# The Chodura condition and the loss of the Debye sheath at grazing incidence

## Model and conventions

A flat wafer in a nitrogen electron-cyclotron source is tilted so that a uniform magnetic field meets its surface at an angle $\psi$, with $0<\psi<\pi/2$. Write $s=\sin\psi$ and $c=\cos\psi$. The $x$ axis is normal to the wafer and points into it, and $\mathbf B=B(s,0,c)$. The state is steady and depends on $x$ alone. There are five premises.

1. The ions are cold and singly charged, with mass $M$. No collisions or ionisation occur in the layers next to the wafer.
2. The electrons, of mass $m$, are Maxwellian with temperature $T_e$ in volts. Their density is $n_e=n_0e^{-\chi}$, where $\chi=-\phi/T_e$ and $\phi$ is the potential. They are magnetised: they reach the wafer by moving along $\mathbf B$.
3. Far upstream the plasma is uniform, with density $n_0$ and $\chi=0$. There the ions flow along $\mathbf B$ towards the wafer at speed $u_0u_B$, where $u_B=\sqrt{eT_e/M}$ and $u_0s<1$.
4. The wafer absorbs all particles that reach it, emits none, and floats: the net current density is zero.
5. The electron gyroradius $r_e=\sqrt{mT_e/e}/B$, the Debye length $\lambda_D=\sqrt{\varepsilon_0T_e/(en_e)}$ and the ion length $\rho=Mu_B/(eB)$ satisfy $r_e\ll\lambda_D\ll\rho$.

The last premise separates two layers. The **magnetic presheath** is quasi-neutral, has scale $\rho$ and carries a drop $T_e\chi_P$. The **Debye sheath** is charged, has scale $\lambda_D$ and carries a drop $T_e\chi_D$.

Let $(U,V,W)$ be the ion velocity in units of $u_B$. In the presheath both species have density $n=n_0e^{-\chi}$, and ion continuity, $nU=n_0u_0s$, gives

$$U=u_0s\,e^{\chi}.\tag{1}$$

Define also $\Lambda=\sqrt{M/(2\pi m)}$, which exceeds 1 for any ion.

## Route 1: conservation laws and Poisson's equation

### The entry speed

> **Predict.** Which two properties of an ion's motion can the magnetic force not change?

The force does no work and has no component along $\mathbf B$. Kinetic energy and parallel momentum therefore respond to the electric field alone. With $u_\parallel$ and $u_\perp$ the scaled speeds along and across $\mathbf B$,

$$u_\parallel^2+u_\perp^2=u_0^2+2\chi,\qquad U\frac{du_\parallel}{dx}=s\frac{d\chi}{dx}.$$

Inserting (1) gives $du_\parallel/d\chi=e^{-\chi}/u_0$, so

$$u_\parallel=u_0+\frac{1-e^{-\chi}}{u_0}.\tag{2}$$

The energy balance leaves for the cross-field motion

$$u_\perp^2=2\chi-2(1-e^{-\chi})-\frac{(1-e^{-\chi})^2}{u_0^2}=\left(1-\frac1{u_0^2}\right)\chi^2+O(\chi^3).$$

> **Predict.** What goes wrong if $u_0<1$?

The square $u_\perp^2$ would be negative as soon as $\chi$ left zero. Hence

$$u_0\ge1.\tag{3}$$

This is the **Chodura condition**: the ions enter along $\mathbf B$ at no less than $u_B$. Now take $u_0=1$. Then $du_\perp^2/d\chi=2(1-e^{-\chi})^2$, so $u_\perp^2$ is positive for every $\chi>0$.

### The sheath edge

Let the ions enter the Debye sheath with density $n_s$ and normal speed $U_s$, and put $\eta=\chi-\chi_P$. Because $\lambda_D\ll\rho$, the magnetic force is dropped in this layer. Energy conservation gives $U^2=U_s^2+2\eta$, and continuity gives the ion density $n_sU_s/U$. With $\lambda_D$ evaluated at $n_s$, Poisson's equation reads

$$\lambda_D^2\frac{d^2\eta}{dx^2}=\left(1+\frac{2\eta}{U_s^2}\right)^{-1/2}-e^{-\eta}=\left(1-\frac1{U_s^2}\right)\eta+O(\eta^2).$$

> **Predict.** The ions already move at $u_B$ upstream. Can a Debye sheath begin there?

It cannot. A potential that grows from zero without oscillating needs $U_s\ge1$, the Bohm criterion, and the upstream normal speed is $s<1$. At $U_s=1$ the right side is positive for all $\eta>0$, since $e^{2\eta}>1+2\eta$. This route places the edge at the first point where a sheath is possible, $U_s=1$. Equation (1) then gives $n_s=n_0s$ and

$$\boxed{T_e\chi_P=T_e\ln\frac1{\sin\psi}}\tag{4}$$

### The floating wafer

> **Predict.** Does the total drop $\chi_w=\chi_P+\chi_D$ depend on $\psi$?

An upstream electron reaches the wafer if its parallel velocity exceeds $v_c=\sqrt{2eT_e\chi_w/m}$. The flux of such electrons along $\mathbf B$ is

$$n_0\sqrt{\frac{m}{2\pi eT_e}}\int_{v_c}^\infty v\,e^{-mv^2/(2eT_e)}\,dv=n_0u_B\Lambda e^{-\chi_w}.$$

Their $\mathbf E\times\mathbf B$ drift lies along $y$ and carries nothing to the wafer. The normal electron flux is thus $s\,n_0u_B\Lambda e^{-\chi_w}$, and the normal ion flux is $s\,n_0u_B$. On equating them $s$ cancels, so $\chi_w=\ln\Lambda$, independent of the angle. Subtracting (4) leaves

$$\boxed{T_e\chi_D=T_e\ln(\Lambda\sin\psi)}\tag{5}$$

The presheath takes a growing share of a fixed total as $\psi$ falls. The Debye-sheath drop vanishes at

$$\boxed{\sin\psi_c=\frac1\Lambda=\sqrt{\frac{2\pi m}{M}}}\tag{6}$$

## Route 2: integrating the ion motion

### The equations and their upstream behaviour

Start again from the five premises and (1). Let a prime denote $d/d\xi$, with $\xi=x/\rho$. The three components of the ion equation of motion are

$$UU'=\chi'+cV,\qquad UV'=sW-cU,\qquad UW'=-sV.\tag{7}$$

Equation (1) gives $\chi'=U'/U$, so the first component becomes

$$\left(U-\frac1U\right)U'=cV.\tag{8}$$

Eliminating $V$ from the third component gives

$$W'=-\frac sc\left(1-\frac1{U^2}\right)U'.\tag{9}$$

> **Predict.** Disturb the upstream flow $(u_0s,0,u_0c)$ slightly. How must the disturbance depend on $\xi$ if it is to die away upstream?

Put $U_0=u_0s$. To first order, (9) gives $\delta W=-(s/c)(1-U_0^{-2})\,\delta U$. The second component of (7) becomes $U_0V'=-(1-u_0^{-2})\,\delta U/c$. Differentiating (8) and substituting yields

$$\delta U''=k^2\,\delta U,\qquad k^2=\frac{1-u_0^{-2}}{1-u_0^2s^2}.$$

The denominator is positive by premise 3. For $u_0<1$ the disturbance oscillates with constant amplitude and does not join the uniform plasma. For $u_0>1$ it can decay exponentially upstream. At $u_0=1$, $k$ vanishes and the nonlinear equations decide.

### The orbit for entry at $u_B$

Set $u_0=1$ and integrate (9) from $U=s$, $W=c$:

$$W=\frac{2-s(U+1/U)}{c}.$$

Multiply the three equations (7) by $U$, $V$ and $W$ and add them. The magnetic terms cancel, and integration gives $U^2+V^2+W^2=1+2\ln(U/s)$. Therefore

$$V^2=f(U)=1+2\ln\frac Us-U^2-\frac{[2-s(U+1/U)]^2}{c^2}.$$

Here $f(s)=0$, and the derivative factorises:

$$\frac{df}{dU}=\frac{2(1-U^2)(U-s)^2}{c^2U^3}.$$

So $f$ is negative for $U<s$ and positive for $s<U\le1$. The normal speed must rise from $s$, and (8) then selects $V=-\sqrt f$:

$$\frac{d\xi}{dU}=\frac{1-U^2}{cU\sqrt{f(U)}}.\tag{10}$$

> **Predict.** What does (10) do at the two ends, $U\to s$ and $U\to1$?

Near $U=s$, $f\simeq2(U-s)^3/(3s^3)$, so $\xi$ tends to $-\infty$ as $-(U-s)^{-1/2}$. The orbit does join the uniform plasma. Entry at $u_0=1$ is thus allowed, and the Chodura condition $u_0\ge1$ follows again.

At $U=1$, $f$ is positive and $d\xi/dU$ changes sign. The position has a maximum, so the quasi-neutral solution cannot be continued towards the wafer, and the field $\chi'=U'/U$ diverges. The drop up to this end point is

$$\chi_P=\int_s^1\frac{dU}{U}=\ln\frac1{\sin\psi},$$

which is (4). As a check, the parallel speed on the orbit is $sU+cW=2-s/U=2-e^{-\chi}$, in agreement with (2).

### Where the wafer sits on the orbit

Suppose the wafer cuts the orbit at a point with normal speed $U$ and density $n$. It collects the ion flux $nu_BU$. It also collects the one-way Maxwellian flux $n\sqrt{eT_e/(2\pi m)}=nu_B\Lambda$ along $\mathbf B$, projected by the factor $s$. The ratio of the normal fluxes is

$$\frac{\Gamma_e}{\Gamma_i}=\frac{s\Lambda}{U}.$$

> **Predict.** This ratio starts at $\Lambda$ and falls along the orbit. Does it reach 1 before the orbit ends?

There are three cases.

- If $s\Lambda>1$, electrons are still in excess at $U=1$. A charged layer must lower their density by the factor $s\Lambda$ while passing the ion flux unchanged. The Boltzmann law gives $\chi_D=\ln(s\Lambda)$, which is (5).
- If $s\Lambda=1$, the currents balance at the end point and $\chi_D=0$, which is (6).
- If $s\Lambda<1$, they balance within the quasi-neutral layer, at $U=s\Lambda<1$. The wafer floats without a Debye sheath, and (1) gives the total drop $\ln\Lambda$.

## The tilted wafer in numbers

Take $\mathrm{N_2^+}$ ions with a mass of 28 amu. Assume a model plasma with an electron temperature of 5 V, an upstream density of 10¹⁶ m⁻³ and a field of 0.08 T.

Then $r_e$ is 0.067 mm and $\rho$ is 15.1 mm. The Debye length lies between them: it is 0.17 mm upstream and 1.6 mm at the density $n_0\sin\psi_c$. The total drop is 22.5 V, and $\psi_c$ is 0.636°.

The presheath drop and the Debye-sheath drop are compared with their fixed total as $\psi$ varies on a logarithmic axis, for $\mathrm{N_2^+}$ ions at $T_e$ = 5 V. The Debye sheath carries the whole drop at normal incidence, but the presheath gains what it loses as $\psi$ falls, and the two are equal at 6.0°. At $\psi_c$ the Debye-sheath drop reaches zero, and at smaller angles the quasi-neutral layer of this model carries all 22.5 V.

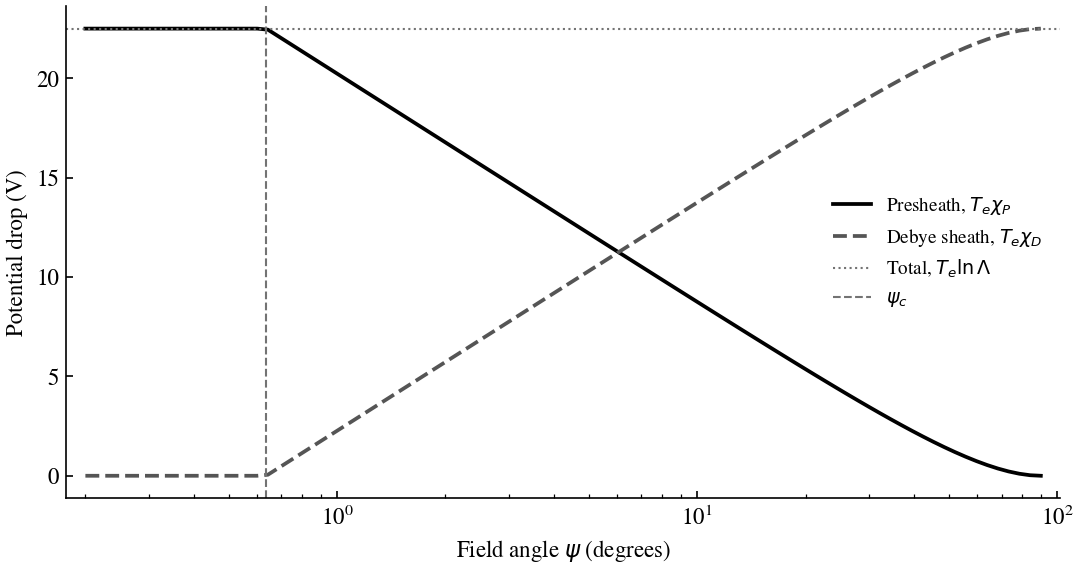

> **Predict.** Does tilting change the ions' impact energy, their direction, or both?

The energy is $eT_e(\tfrac12+\ln\Lambda)$, or 25.0 eV, whatever the tilt. For $\psi\ge\psi_c$ the normal motion carries $eT_e(\tfrac12+\chi_D)$ of it. The impact angle $\theta$ from the wafer normal therefore changes according to

$$\cos^2\theta=\frac{1+2\chi_D}{1+2\ln\Lambda}.$$

| $\psi$ (degrees) | Presheath drop (V) | Debye-sheath drop (V) | $\theta$ (degrees) |
|---|---|---|---|
| 60 | 0.72 | 21.79 | 9.8 |
| 30 | 3.47 | 19.04 | 21.9 |
| 5 | 12.20 | 10.31 | 44.3 |
| 1 | 20.24 | 2.26 | 64.1 |
| 0.636 | 22.51 | 0 | 71.6 |

## What each route assumes

**Both routes** use the five premises and choose $u_0=1$ from the range that (3) allows. The zero-current condition enters (5) and (6), but not (3) or (4).

**Route 1** uses Poisson's equation with unmagnetised ions in the Debye sheath. It assumes that a steady orbit connects the upstream flow to the sheath edge, and that the Bohm criterion holds there with equality. Its subtraction requires $\chi_D\ge0$, so it covers $\psi\ge\psi_c$.

**Route 2** uses neither Poisson's equation nor the Bohm criterion. It assumes that quasi-neutrality holds up to the wafer or to the singular point, and it identifies that point with the sheath edge. It constructs the orbit, derives $U=1$ at the edge and covers $\psi<\psi_c$ too, but it gives no profile for the Debye sheath.

> **Predict.** Which electrons does premise 2 count that an absorbing wafer does not send back?

It counts those moving away from the wafer with enough parallel energy to have crossed the sheath. At the sheath edge their share of the Maxwellian is

$$\frac1{\sqrt{2\pi}}\int_{\sqrt{2\chi_D}}^\infty e^{-w^2/2}\,dw=\tfrac12\operatorname{erfc}\sqrt{\chi_D},$$

where $w$ is the parallel speed in units of $\sqrt{eT_e/m}$. The share is 0.0029 at a field angle of 30° and rises to $\tfrac12$ at $\psi_c$. In both routes, (6) is therefore the critical angle of the model in which the full Boltzmann density is kept up to the wafer.